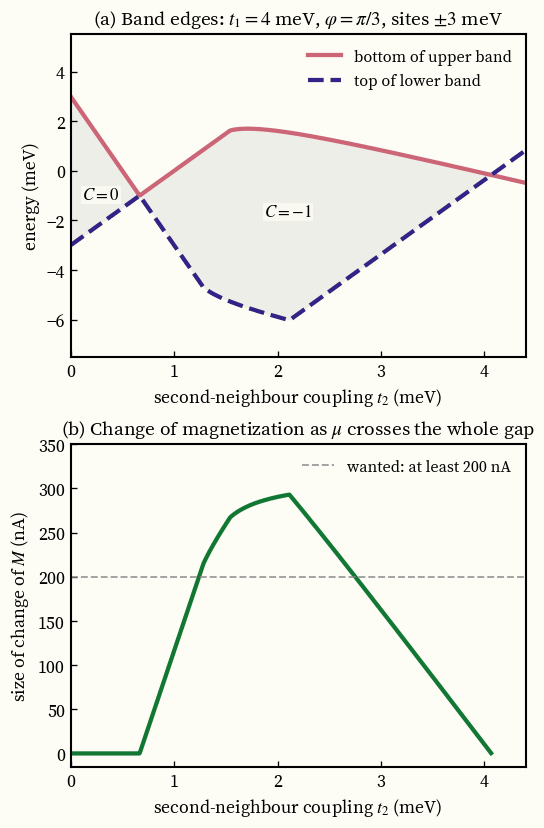

**Exercise**

A magnetic switch is modelled as a Haldane honeycomb lattice of independent electrons at zero temperature. The second-neighbour hopping $t_2e^{i\varphi}$ has $\varphi=\pi/3$; $t_1$ is the nearest-neighbour hopping, and $C$ is the Chern number of the lower band. The orbital magnetization $M$ is the moment per area.

A gate switches the chemical potential $\mu$ between two fixed settings, $-4.5$ and $+1.0$ meV, on the energy scale of panel (a). Both must lie in the gap, and $M$ must change by at least 200 nA. Fabrication scatters $t_2$ symmetrically about its nominal value.

1. Which nominal $t_2$ allows the largest scatter, and how large is it?
2. How much does the switching signal vary from device to device within that scatter?
3. At your nominal $t_2$, use panel (b) to find how much of the gap the switch leaves unused. Check the result in panel (a).

**Solution**

**1.** Draw horizontal lines at $-4.5$ and $+1.0$ meV in panel (a). The dashed edge must lie below the first and the solid edge above the second.

Near $t_2=0$ the solid edge is high enough, but the dashed edge is too high. By the time the dashed edge has fallen to $-4.5$ meV, the solid edge has dipped below $+1.0$ meV. It climbs back at $t_2\approx1.3$ meV, which sets the lower limit. The dashed edge sets the upper limit: it rises to $-4.5$ meV at about 2.6 meV, while the solid edge is still high enough. The middle of this window is the best choice:

$$t_2\approx2.0\ \text{meV},\qquad\text{scatter about}\ \pm0.6\ \text{meV}.$$

The whole window lies in the region marked $C=-1$. Inside a gap $dM/d\mu=eC/h$, because only the Berry-curvature term of the filled band depends on $\mu$. With $e/h=38.7$ nA/meV,

$$\Delta M=-38.7\times5.5\approx-213\ \text{nA},$$

which meets the requirement.

**2.** It does not vary. The gap, its edges and $M$ at either setting all depend on $t_2$, but the difference in $M$ contains only $C$ and the distance between the settings. The green curve varies because it follows the width of the whole gap; the switch uses a fixed 5.5 meV of it.

This also makes the green curve an insufficient test. Just outside the window, at $t_2=2.7$ meV, it is still above 200 nA, yet the lower setting has already entered the lower band, where the slope is no longer quantized.

**3.** At $t_2=2.0$ meV the green curve reads about 290 nA, so the unused gap is $(290-213)/38.7\approx2.0$ meV. This agrees with the two margins in panel (a): about 0.6 meV between the upper setting and the solid edge, and about 1.4 meV between the lower setting and the dashed edge.

The smaller margin corresponds to $k_BT$ at about 7 K, and one margin shrinks to zero at each end of the window. The full scatter is therefore usable only in the low-temperature limit.